# Diffusion with random traps: why the mean residence time sets the diffusivity

A hydrogen atom moving through a semiconductor crystal hops between interstitial sites. Defects such as vacancies make some of these sites deeper than others, and the atom stays longer in the deep ones. This tutorial derives the diffusivity from the residence times, for any arrangement of the traps and in any dimension $d$. It then applies the result to hydrogen in a model wafer with vacancies as traps.

## 1. Premises and conventions

**Sites and steps.** Every site has $z$ neighbours, all at distance $l$, and the neighbour relation is mutual. The vectors $\mathbf s$ from a site to its neighbours satisfy, at every site,

$$\sum_{\mathbf s}\mathbf s=0,\qquad \sum_{\mathbf s}s_a s_b=\frac{z\,l^2}{d}\,\delta_{ab}, \tag{1}$$

where $a$ and $b$ label Cartesian axes. The set of step vectors may differ from one sublattice to another, as long as each set obeys (1).

**Exit rates.** The total exit rate from site $i$ is $1/\tau_i$. It depends on the occupied site and not on the destination, so each neighbour is reached at the rate $1/(z\tau_i)$. The time $\tau_i$ is the mean residence time per visit.

**Disorder.** The values $\tau_i$ are positive, finite and constant in time. They are given on a block of $N$ sites, which is repeated periodically to fill space. Every site of the block can be reached from every other. An infinite disordered crystal is the limit $N\to\infty$, taken under the condition that the site average

$$\langle\tau\rangle=\frac1N\sum_{i=1}^{N}\tau_i \tag{2}$$

converges to a finite value.

**Walkers.** The hydrogen atoms do not interact, so one walker suffices. Its displacement $\mathbf R$ is measured from its starting point and is not folded back into the block. The angle brackets in $\langle R^2\rangle$ denote an average over walks and starting sites, whereas those in $\langle\tau\rangle$ denote the average over sites in (2). The diffusivity is defined by

$$D=\lim_{t\to\infty}\frac{\langle R^2\rangle}{2d\,t}. \tag{3}$$

## 2. The equilibrium occupation

Let $P_i(t)$ be the probability that the walker is on a site of type $i$, where $i$ runs over the block. Gain from the neighbours $j$ and loss from $i$ give the master equation

$$\frac{dP_i}{dt}=\sum_{j\,\text{next to}\,i}\frac{P_j}{z\tau_j}-\frac{P_i}{\tau_i}. \tag{4}$$

Try an occupation proportional to the residence time, normalised to one:

$$\pi_i=\frac{\tau_i}{N\langle\tau\rangle}. \tag{5}$$

Each of the $z$ gain terms is then $1/(zN\langle\tau\rangle)$, and they add up to $1/(N\langle\tau\rangle)$. The loss term has the same size, so $dP_i/dt=0$ and (5) is stationary. In addition, the flow from $i$ to $j$ equals the flow from $j$ to $i$ for every pair of neighbours. This is detailed balance, so (5) is an equilibrium occupation.

## 3. Successive steps are uncorrelated

After $n$ jumps the displacement is $\mathbf R_n=\mathbf s_1+\dots+\mathbf s_n$, and therefore

$$\langle R_n^2\rangle=n\,l^2+2\sum_{p<q}\langle\mathbf s_p\cdot\mathbf s_q\rangle. \tag{6}$$

Fix the whole path up to jump $q-1$. This fixes the site from which jump $q$ starts, and also the earlier step $\mathbf s_p$. All neighbours of that site are equally likely destinations, so by (1) the mean of $\mathbf s_q$ is zero. Every cross term in (6) vanishes, and the correlation factor

$$f=\lim_{n\to\infty}\frac{\langle R_n^2\rangle}{n\,l^2}=1. \tag{7}$$

This holds although the walker may return to the same trap many times. A return influences how long the walker waits, but not the direction in which it leaves.

## 4. Mean square displacement at a given time

Equation (6) counts jumps, while the diffusivity needs a fixed time. The number of jumps made in a time $t$ depends on the sites visited, so the two averages must be connected with care.

Let $Q_i(\mathbf R,t)$ be the joint probability that the walker is on site type $i$ and has displacement $\mathbf R$. A jump $\mathbf s$ changes the squared displacement by

$$|\mathbf R+\mathbf s|^2-R^2=2\,\mathbf R\cdot\mathbf s+l^2. \tag{8}$$

Multiply this change by the rate of the jump and sum over all states and all jumps:

$$\frac{d\langle R^2\rangle}{dt}=\sum_{i,\mathbf R}Q_i(\mathbf R,t)\,\frac{1}{z\tau_i}\sum_{\mathbf s}\left(2\,\mathbf R\cdot\mathbf s+l^2\right). \tag{9}$$

The sums converge, because the rates on a finite block are bounded and the number of jumps in a finite time therefore has finite moments. The term with $\mathbf R\cdot\mathbf s$ vanishes by (1), separately for each $i$ and each $\mathbf R$. The other term gives $z\,l^2$. Since the sum of $Q_i$ over $\mathbf R$ is $P_i$,

$$\frac{d\langle R^2\rangle}{dt}=l^2\sum_i\frac{P_i(t)}{\tau_i}. \tag{10}$$

The sum on the right is the mean number of jumps per unit time.

## 5. The diffusivity

**Equilibrium start.** If $P_i(0)=\pi_i$, then $P_i(t)=\pi_i$ at all later times. Inserting (5) in (10) cancels every individual $\tau_i$:

$$\sum_i\frac{\pi_i}{\tau_i}=\sum_i\frac{1}{N\langle\tau\rangle}=\frac{1}{\langle\tau\rangle}. \tag{11}$$

Integration from $\langle R^2\rangle=0$ at $t=0$ yields

$$\boxed{\;\langle R^2\rangle=\frac{l^2\,t}{\langle\tau\rangle}\quad(t\ge0),\qquad D=\frac{l^2}{2d\,\langle\tau\rangle}\;} \tag{12}$$

The mean square displacement is linear in time from the first instant. The positions of the traps have dropped out, so clustered traps and scattered traps with the same set of residence times give the same $D$. Because (12) holds for every block size, it carries over to the limit $N\to\infty$ at fixed $t$.

**One axis.** Repeating (8) to (11) for the component $R_a$ replaces $l^2$ by the mean of $s_a^2$ over the neighbours, which is $l^2/d$ by (1). Hence, from an equilibrium start,

$$\langle R_a^2\rangle=2Dt. \tag{13}$$

**Other starts.** On a finite connected block, $P_i(t)$ tends to $\pi_i$ from any initial occupation, by the convergence theorem for finite irreducible Markov chains in continuous time. The slope (10) then tends to $l^2/\langle\tau\rangle$, and (3) gives the same $D$. The early slope can differ. If the walker starts on a site picked at random with equal weights $1/N$, the initial slope is $l^2\langle1/\tau\rangle$. The Cauchy–Schwarz inequality gives $\langle\tau\rangle\langle1/\tau\rangle\ge1$, so this slope is at least as large as the final one. The motion slows down as the traps fill towards their equilibrium occupation.

## 6. From trap depths to residence times

Let $\varepsilon_i$ be the depth of site $i$ below a reference site, counted positive when site $i$ has the lower energy. Assume that all jumps pass saddle points of the same energy, at height $E_m$ above the reference site, and that all have the same prefactor $\nu$ per direction. The barrier out of site $i$ is then $E_m+\varepsilon_i$. With $\beta=1/(k_BT)$,

$$\tau_i=\tau_0\,e^{\beta\varepsilon_i},\qquad \tau_0=\frac{e^{\beta E_m}}{z\,\nu}. \tag{14}$$

With these times, (5) is the Boltzmann distribution. Let $D_0=l^2/(2d\tau_0)$ be the diffusivity of a crystal made of reference sites. Equation (12) becomes

$$D=\frac{D_0}{\langle e^{\beta\varepsilon}\rangle}. \tag{15}$$

### Two levels

Let a fraction $c$ of the sites be traps with depth $E_b$, and let all other sites be reference sites with $\varepsilon=0$. Counting sites gives $\langle e^{\beta\varepsilon}\rangle=(1-c)+c\,e^{\beta E_b}$, and thus

$$D=\frac{D_0}{1-c+c\,e^{E_b/(k_BT)}}. \tag{16}$$

By (5), the probability that the walker is in a trap at equilibrium is

$$p_t=\frac{c\,e^{\beta E_b}}{1-c+c\,e^{\beta E_b}}. \tag{17}$$

For a start with equal weights on all sites, the ratio of the initial slope to the final slope is

$$\langle\tau\rangle\left\langle\frac1\tau\right\rangle=1+4c(1-c)\sinh^2\frac{\beta E_b}{2}. \tag{18}$$

This follows by multiplying $1-c+c\,e^{\beta E_b}$ by $1-c+c\,e^{-\beta E_b}$ and using $\cosh u-1=2\sinh^2(u/2)$.

### Gaussian depths

Let the depths be drawn independently from a Gaussian distribution with mean zero and standard deviation $\sigma$. The reference site is now a site of mean depth. By the law of large numbers, the site average converges to the average over the distribution:

$$\langle e^{\beta\varepsilon}\rangle=\int_{-\infty}^{\infty}\frac{e^{-\varepsilon^2/(2\sigma^2)}}{\sqrt{2\pi}\,\sigma}\,e^{\beta\varepsilon}\,d\varepsilon. \tag{19}$$

Completing the square in the exponent gives

$$-\frac{\varepsilon^2}{2\sigma^2}+\beta\varepsilon=-\frac{(\varepsilon-\beta\sigma^2)^2}{2\sigma^2}+\frac{\beta^2\sigma^2}{2}. \tag{20}$$

The first term on the right is the exponent of a shifted Gaussian, whose normalised integral is one. The second term leaves the integral as a constant factor, so

$$D=D_0\,\exp\left[-\frac{\sigma^2}{2(k_BT)^2}\right]. \tag{21}$$

The shifted Gaussian is the distribution of depths weighted by occupation. The mean depth of an occupied site is therefore $\sigma^2/(k_BT)$, although the mean over all sites is zero.

### Slope of an Arrhenius plot

Define the apparent activation energy as $E_{\rm app}=-d\ln D/d\beta$, and keep $l$, $\nu$, $E_m$ and the set of depths independent of temperature. Since $D_0$ is proportional to $e^{-\beta E_m}$, equation (15) gives

$$E_{\rm app}=E_m+\frac{\langle\varepsilon\,e^{\beta\varepsilon}\rangle}{\langle e^{\beta\varepsilon}\rangle}. \tag{22}$$

The last term is the mean depth of an occupied site. It equals $p_tE_b$ for two levels and $\sigma^2/(k_BT)$ for Gaussian depths.

## 7. Illustration: hydrogen in a wafer with vacancies

**Geometry.** Consider a model semiconductor with the diamond structure and cubic lattice parameter $a$. Hydrogen occupies the tetrahedral interstices, which are equal in number to the atomic sites and form a diamond network of their own. Here $d=3$ and $z=4$. The steps from one sublattice are

$$\frac a4(1,1,1),\quad\frac a4(1,-1,-1),\quad\frac a4(-1,1,-1),\quad\frac a4(-1,-1,1),$$

and those from the other sublattice have the opposite signs. Both sets obey (1), with $l=\sqrt3\,a/4$.

**Traps.** Each vacancy borders four tetrahedral interstices. The model lowers the energy of these four sites by $E_b$, leaves the saddle energies unchanged, and does not let hydrogen enter the vacant atomic site itself. The vacancies are immobile, and no two of them border the same interstice. A vacancy fraction $x_v$ per atomic site therefore gives the trap fraction $c=4x_v$.

**Inputs.** The wafer is held at 600 K for 600 s, and its vacancy fraction is 10⁻⁵. It is treated as an infinite crystal, and the hydrogen starts in equilibrium with the traps. The remaining parameters are assumed values of the model:

| Assumed parameter | Value |
|---|---|
| Lattice parameter $a$ | 0.54 nm |
| Prefactor per direction $\nu$ | 10¹³ s⁻¹ |
| Barrier from a reference site $E_m$ | 0.8 eV |
| Trap depth $E_b$ | 0.6 eV |

**Evaluation.** The step length is $l$ = 0.234 nm. Equation (14) gives a residence time of 131 ns on a reference site and 14.4 ms in a trap. The trap fraction is $c$ = 4.00 × 10⁻⁵, and the denominator of (16) is 5.38. The results are:

| Result | Value |
|---|---|
| Diffusivity without traps, $D_0$ | 6.95 × 10⁻¹⁰ cm²/s |
| Diffusivity with traps, $D$, from (16) | 1.29 × 10⁻¹⁰ cm²/s |
| Probability of being in a trap, $p_t$, from (17) | 0.814 |
| Apparent activation energy, from (22) | 1.29 eV |
| Root-mean-square displacement along one axis, from (13) | 3.94 µm |

In this model the traps make up a fraction 4.00 × 10⁻⁵ of the sites, yet they hold more than half of the hydrogen. They lower the diffusivity by a factor of 5.38.

The plot below shows $D_0$ and $D$ from (16) against the inverse temperature, with the vacancy fraction held at 10⁻⁵ and the assumed parameters as in the table. At high temperature the two curves approach each other, while on cooling $D$ falls increasingly below $D_0$ and its slope steepens from about $E_m$ towards $E_m+E_b$. The vertical line marks the temperature of 688 K, at which half of the hydrogen is in traps.

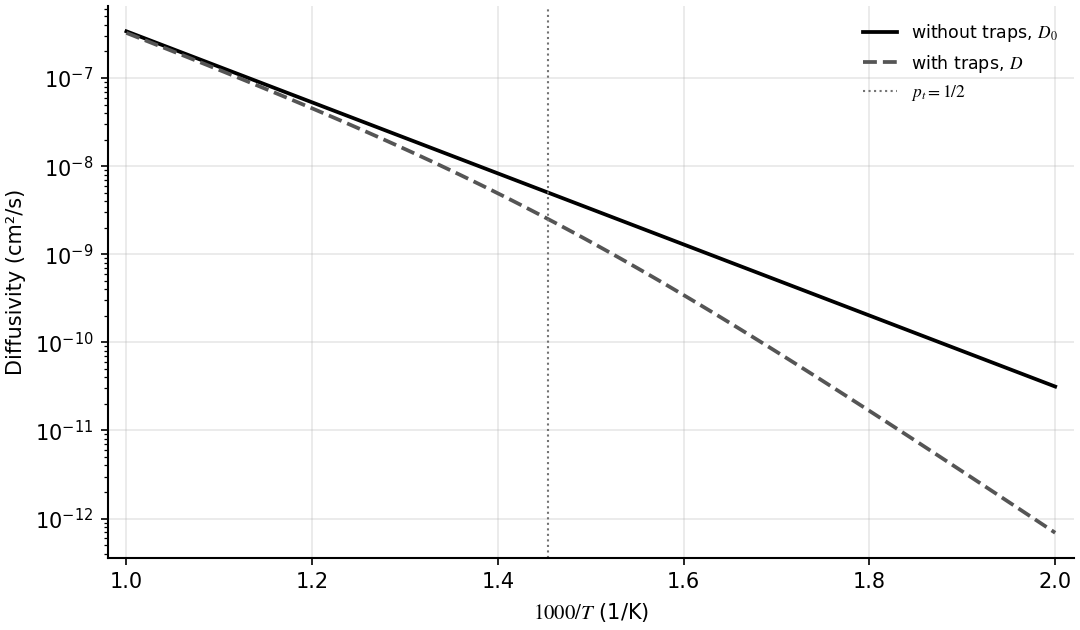

